# Surface supersaturation transient of silicon interstitials with linear recombination

**Result to be derived.** A constant flux $g$ of self-interstitials enters a silicon half-space that starts at equilibrium, and the surface removes them at the rate $k(C-C^*)$ per area. The surface excess then follows

$$C(0,t)-C^*=\frac{g}{k}\left[1-e^{k^2t/D}\,\mathrm{erfc}\!\left(k\sqrt{t/D}\right)\right].$$

It starts as $2g\sqrt{t/(\pi D)}$ and saturates at $g/k$.

## Premises and conventions

I take $x\ge 0$ as depth into the silicon, with the oxide interface at $x=0$. $C(x,t)$ is the number of interstitials per volume and $C^*$ its equilibrium value. The premises are these.

1. Interstitials diffuse with a constant diffusivity $D$. There is no recombination with vacancies and no capture at stacking faults in the bulk.
2. The interface is held at $x=0$, so its recession into the silicon is left out.
3. Oxidation is in its linear regime, so silicon is consumed at a constant speed $v$. With $N$ silicon atoms per volume and a fixed fraction $\theta$ of the consumed atoms injected as interstitials, the injected flux is
$$g=\theta N v ,$$
which is constant in time.
4. The interface removes interstitials at the net rate $k(C-C^*)$ per area, where $k>0$ is a constant with the dimension of a velocity.
5. At $t=0$ the silicon is at equilibrium, $C=C^*$ at every depth, and far from the interface it stays there.

I write the excess as $u=C-C^*$. Since $C^*$ is a constant, $u$ obeys the same diffusion equation as $C$. The flux in the direction of increasing $x$ is $-D\,\partial u/\partial x$. At the interface, whatever is injected and not removed must diffuse inward. This gives

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad -D\left.\frac{\partial u}{\partial x}\right|_{x=0}=g-k\,u(0,t),\qquad u(x,0)=0 .$$

## Scaling out the parameters

The constants $D$ and $k$ form a length $D/k$ and a time $D/k^2$. I set

$$\xi=\frac{kx}{D},\qquad \tau=\frac{k^2t}{D},\qquad u=\frac{g}{k}\,w(\xi,\tau).$$

Both sides of the diffusion equation acquire the factor $(g/k)(k^2/D)$, which cancels. In the boundary condition the left side becomes $-D(g/k)(k/D)w_\xi=-g\,w_\xi$, and the right side becomes $g-g\,w$. Subscripts denote partial derivatives. What remains has no parameters:

$$w_\tau=w_{\xi\xi},\qquad w-w_\xi=1\ \text{ at }\xi=0,\qquad w(\xi,0)=0 .$$

## Turning the mixed condition into a fixed value

The boundary condition mixes $w$ with its gradient. I therefore look at the combination $v_1=w-w_\xi$ at every depth. The diffusion equation is linear with constant coefficients, so $w_\xi$ satisfies it whenever $w$ does, and so does $v_1$. The combination has the simple data

$$v_1(0,\tau)=1,\qquad v_1(\xi,0)=0\ \text{ for }\xi>0 .$$

These data contain no length, so I try $v_1=\varphi(\eta)$ with $\eta=\xi/(2\sqrt\tau)$. The derivatives are

$$\partial_\tau v_1=-\frac{\eta}{2\tau}\varphi',\qquad \partial_\xi^2v_1=\frac{1}{4\tau}\varphi'' .$$

The diffusion equation becomes $\varphi''=-2\eta\varphi'$, hence $\varphi'\propto e^{-\eta^2}$. With $\varphi(0)=1$ and $\varphi(\infty)=0$ the solution is

$$v_1=\mathrm{erfc}(\eta)=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-y^2}\,dy .$$

This step supplies a candidate. I check the resulting $w$ directly against the original problem below, so nothing in the proof hangs on the trial form.

## Recovering the excess

I now solve $w-w_\xi=\mathrm{erfc}(\eta)$ for $w$ at fixed $\tau$. Multiplication by $e^{-\xi}$ turns the left side into a total derivative:

$$-\frac{\partial}{\partial\xi}\left(e^{-\xi}w\right)=e^{-\xi}\,\mathrm{erfc}\!\left(\frac{\xi}{2\sqrt\tau}\right).$$

I integrate from $\xi$ to infinity. Since $w$ is bounded, $e^{-\xi}w$ vanishes at the upper end, and

$$w(\xi,\tau)=e^{\xi}\int_\xi^\infty e^{-s}\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt\tau}\right)ds .$$

The derivative of the complementary error function in the integrand is $-e^{-s^2/(4\tau)}/\sqrt{\pi\tau}$. Integration by parts therefore gives

$$w=\mathrm{erfc}(\eta)-\frac{e^\xi}{\sqrt{\pi\tau}}\int_\xi^\infty e^{-s-s^2/(4\tau)}\,ds .$$

I complete the square,

$$s+\frac{s^2}{4\tau}=\left(\frac{s}{2\sqrt\tau}+\sqrt\tau\right)^2-\tau ,$$

and take the bracket as the new variable $y$, so that $ds=2\sqrt\tau\,dy$. The remaining integral is then a complementary error function, and

$$w(\xi,\tau)=\mathrm{erfc}(\eta)-b(\xi,\tau),\qquad b=e^{\xi+\tau}\,\mathrm{erfc}\!\left(\eta+\sqrt\tau\right).$$

## Direct check of the solution

Let $G=e^{-\eta^2}/\sqrt{\pi\tau}$. Because $(\eta+\sqrt\tau)^2=\eta^2+\xi+\tau$, the exponential prefactor of $b$ combines with the derivative of its error function to give multiples of $G$.

For the depth derivatives,

$$\partial_\xi\,\mathrm{erfc}(\eta)=-G,\qquad b_\xi=b-G .$$

Subtraction gives $w_\xi=-b$, and one more derivative gives $w_{\xi\xi}=G-b$.

For the time derivatives,

$$\partial_\tau\,\mathrm{erfc}(\eta)=\frac{\xi}{2\tau}G,\qquad b_\tau=b+\frac{\xi}{2\tau}G-G .$$

Hence $w_\tau=G-b=w_{\xi\xi}$, which is the diffusion equation.

At the surface $\eta=0$, so $w(0,\tau)=1-b(0,\tau)$. With $w_\xi=-b$ this gives $w-w_\xi=1$ there, which is the boundary condition.

For the initial condition I use $\mathrm{erfc}(y)\le e^{-y^2}$ for $y\ge0$. It gives $0<b\le e^{-\eta^2}$. Since $w$ vanishes at infinite depth and $w_\xi=-b$,

$$0<w(\xi,\tau)=\int_\xi^\infty b(s,\tau)\,ds\le\int_\xi^\infty e^{-s^2/(4\tau)}ds\le\sqrt{\pi\tau}\;e^{-\xi^2/(4\tau)} .$$

The right side tends to zero with $\tau$, uniformly in depth. The same lines show that the excess is positive and falls with depth, so the surface carries the largest supersaturation.

## Uniqueness

Suppose two solutions exist that decay with depth, together with their derivatives, fast enough for the integrals below to exist and for the time derivative to be taken under the integral. Suppose also that both tend to zero in the mean-square sense as $\tau\to0$. Their difference $\delta$ obeys the diffusion equation with $\delta_\xi=\delta$ at the surface. Multiplying by $\delta$ and integrating by parts gives

$$\frac{d}{d\tau}\,\frac12\int_0^\infty\delta^2\,d\xi=-\delta(0,\tau)^2-\int_0^\infty\delta_\xi^2\,d\xi\le0 .$$

The integral on the left starts from zero, cannot be negative and cannot grow. Hence $\delta=0$. The solution found above belongs to this class by its Gaussian bounds, so it is the solution in that class.

## The surface transient

At $\xi=0$ I define

$$f(\tau)=e^\tau\,\mathrm{erfc}(\sqrt\tau),\qquad F(\tau)=w(0,\tau)=1-f(\tau).$$

Restoring the units gives the stated result:

$$\boxed{\,C(0,t)-C^*=\frac gk\left[1-e^{k^2t/D}\,\mathrm{erfc}\!\left(k\sqrt{t/D}\right)\right]\,}$$

The function $f$ has a direct meaning. The net flux into the bulk is $g-k\,u(0,t)=g\,f(\tau)$, so $f$ is the fraction of the injected flux that is still passed on to the silicon at time $t$.

**Monotonic rise.** Shifting the integration variable in the error function by $\sqrt\tau$ gives

$$f(\tau)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2-2r\sqrt\tau}\,dr .$$

The integrand falls with $\tau$ for every $r>0$. So $f$ decreases from 1, and the surface excess rises throughout.

**Early times.** Differentiation gives

$$f'=f-\frac{1}{\sqrt{\pi\tau}},\qquad F'=\frac{1}{\sqrt{\pi\tau}}-f .$$

Since $0<f\le1$, integrating $F'$ from zero yields

$$2\sqrt{\frac{\tau}{\pi}}-\tau\;\le\;F(\tau)\;\le\;2\sqrt{\frac{\tau}{\pi}} .$$

The ratio of $F$ to $2\sqrt{\tau/\pi}$ therefore tends to 1 as $\tau\to0$. In the original variables,

$$C(0,t)-C^*\to\frac gk\cdot2k\sqrt{\frac{t}{\pi D}}=2g\sqrt{\frac{t}{\pi D}} .$$

The loss coefficient has dropped out: the initial rise measures $g/\sqrt D$.

**Late times.** With $z=\sqrt\tau$ I substitute $y=z+r/(2z)$ in the error function:

$$f=\frac{1}{z\sqrt\pi}\int_0^\infty e^{-r-r^2/(4z^2)}\,dr .$$

For $a\ge0$ the inequality $1-a\le e^{-a}\le1$ holds. I apply it with $a=r^2/(4z^2)$ and use $\int_0^\infty r^2e^{-r}dr=2$:

$$\frac{1}{\sqrt{\pi\tau}}\left(1-\frac{1}{2\tau}\right)\le f(\tau)\le\frac{1}{\sqrt{\pi\tau}} .$$

So $f\to0$, and the excess saturates at $g/k$. The missing part approaches $(g/k^2)\sqrt{D/(\pi t)}$, an inverse square root of time and not an exponential. Solving $F=1/2$ numerically gives $\tau=$ 0.591, while $F=9/10$ needs $\tau=$ 30.9.

Compared with the early law $2\sqrt{\tau/\pi}$ and the saturation value 1, the full surface excess $F(\tau)$ stays below both; in these scaled variables no parameter is left to fix. The two limits cross at $\tau=\pi/4\approx$ 0.785, where $F$ has reached only 0.539. The curve leaves the early law gradually and then creeps towards saturation.

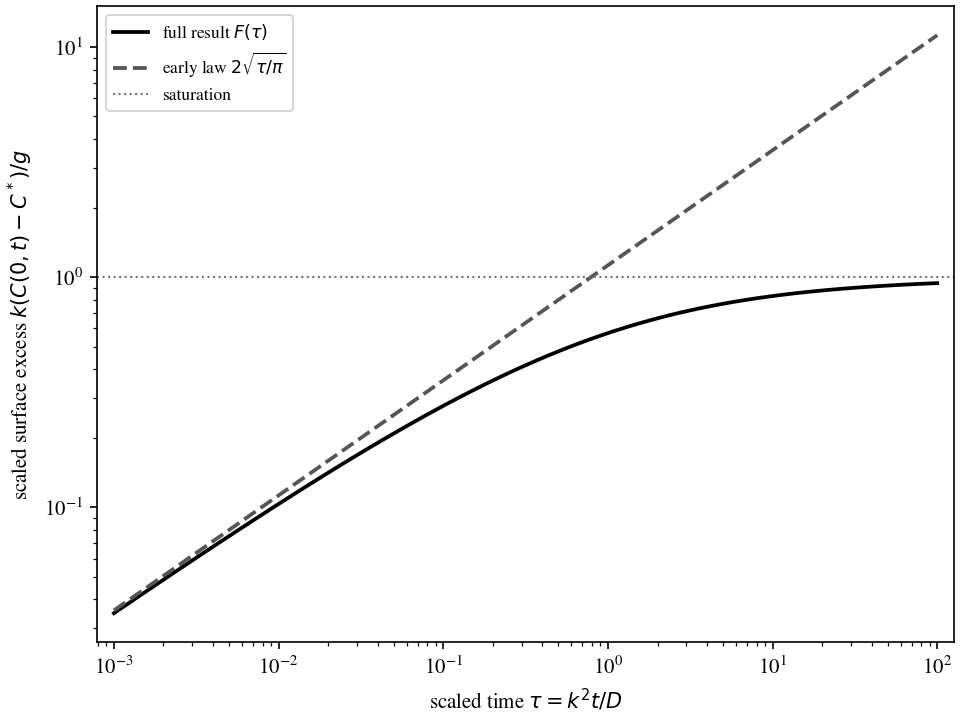

## Where the injected atoms are

The areal excess stored in the silicon is $M=\int_0^\infty u\,dx$. It equals the time integral of the net flux $g f$. From $f=f'+1/\sqrt{\pi\tau}$,

$$\int_0^\tau f(\tau')\,d\tau'=2\sqrt{\frac{\tau}{\pi}}-F(\tau),$$

and therefore

$$M(t)=\frac{gD}{k^2}\left[2\sqrt{\frac{\tau}{\pi}}-F(\tau)\right].$$

The surface value saturates, but $M$ keeps growing as the square root of time because the excess spreads to greater depth. The retained fraction of the injected atoms is

$$\frac{M}{gt}=\frac{1}{\tau}\left[2\sqrt{\frac{\tau}{\pi}}-F(\tau)\right].$$

By the early bounds on $F$ it lies between 0 and 1. It tends to zero at late times, when the interface has removed nearly all that was injected.

## A second equation for the same transient

I want a check that does not use the closed-form profile. A unit number of interstitials per area, released at the surface of a half-space whose surface passes no flux afterwards, spreads as

$$K(x,t)=\frac{e^{-x^2/(4Dt)}}{\sqrt{\pi Dt}} .$$

This function solves the diffusion equation, has zero gradient at $x=0$, and integrates to 1 over $x>0$. The net inward flux is a succession of such releases, so superposition at $x=0$ gives

$$u(0,t)=\int_0^t\frac{g-k\,u(0,t')}{\sqrt{\pi D(t-t')}}\,dt' .$$

In scaled form,

$$F(\tau)=\int_0^\tau\frac{f(\tau')}{\sqrt{\pi(\tau-\tau')}}\,d\tau' .$$

The substitution $\tau'=\tau\cos^2q$ removes the singular denominator:

$$F(\tau)=2\sqrt{\frac{\tau}{\pi}}\int_0^{\pi/2}f(\tau\cos^2q)\cos q\,dq .$$

I evaluate this integral numerically at the last time of the illustration.

## Illustration: steam oxidation of (100) silicon

I take a model of a (100) silicon wafer in steam at 1000 °C, in the linear regime. All material parameters are assumed, so the results belong to the model:

- silicon consumption speed $v=$ 0.1 nm/s (assumed)
- atomic density $N=$ 5 × 10²² cm⁻³ (assumed)
- injected fraction $\theta=$ 10⁻⁴ (assumed)
- interstitial diffusivity $D=$ 10⁻⁷ cm²/s (assumed)
- surface loss coefficient $k=$ 10⁻⁴ cm/s (assumed)
- equilibrium concentration $C^*=$ 5 × 10¹³ cm⁻³ (assumed)

The injected flux is $g=\theta Nv=$ 5.00 × 10¹⁰ cm⁻² s⁻¹. The scales of the problem are $D/k=$ 10 µm and $D/k^2=$ 10 s, and the saturated excess is $g/k=$ 5.00 × 10¹⁴ cm⁻³.

| $t$ (s) | $\tau$ | early law $2\sqrt{\tau/\pi}$ | $F(\tau)$ | $C(0,t)-C^*$ (cm⁻³) | $C(0,t)/C^*$ |
|---|---|---|---|---|---|
| 0.1 | 0.0100 | 0.113 | 0.104 | 5.18 × 10¹³ | 2.04 |
| 1 | 0.100 | 0.357 | 0.276 | 1.38 × 10¹⁴ | 3.76 |
| 10 | 1 | 1.13 | 0.572 | 2.86 × 10¹⁴ | 6.72 |
| 60 | 6 | 2.76 | 0.785 | 3.93 × 10¹⁴ | 8.85 |

At 60 s the early law has passed the saturation value, while the full expression remains below it. The superposition integral at this time gives $F=$ 0.785, in agreement with the closed form.

The half-saturation time is 5.91 s, and nine tenths of saturation takes 309 s. After 60 s the silicon retains a fraction 0.330 of the injected interstitials, or 9.89 × 10¹¹ cm⁻². The interface has receded by 6 nm, less than a thousandth of $D/k$.

The surface supersaturation ratio at 60 s is $C(0,t)/C^*=$ 8.85, on its way to the limit $1+g/(kC^*)=$ 11.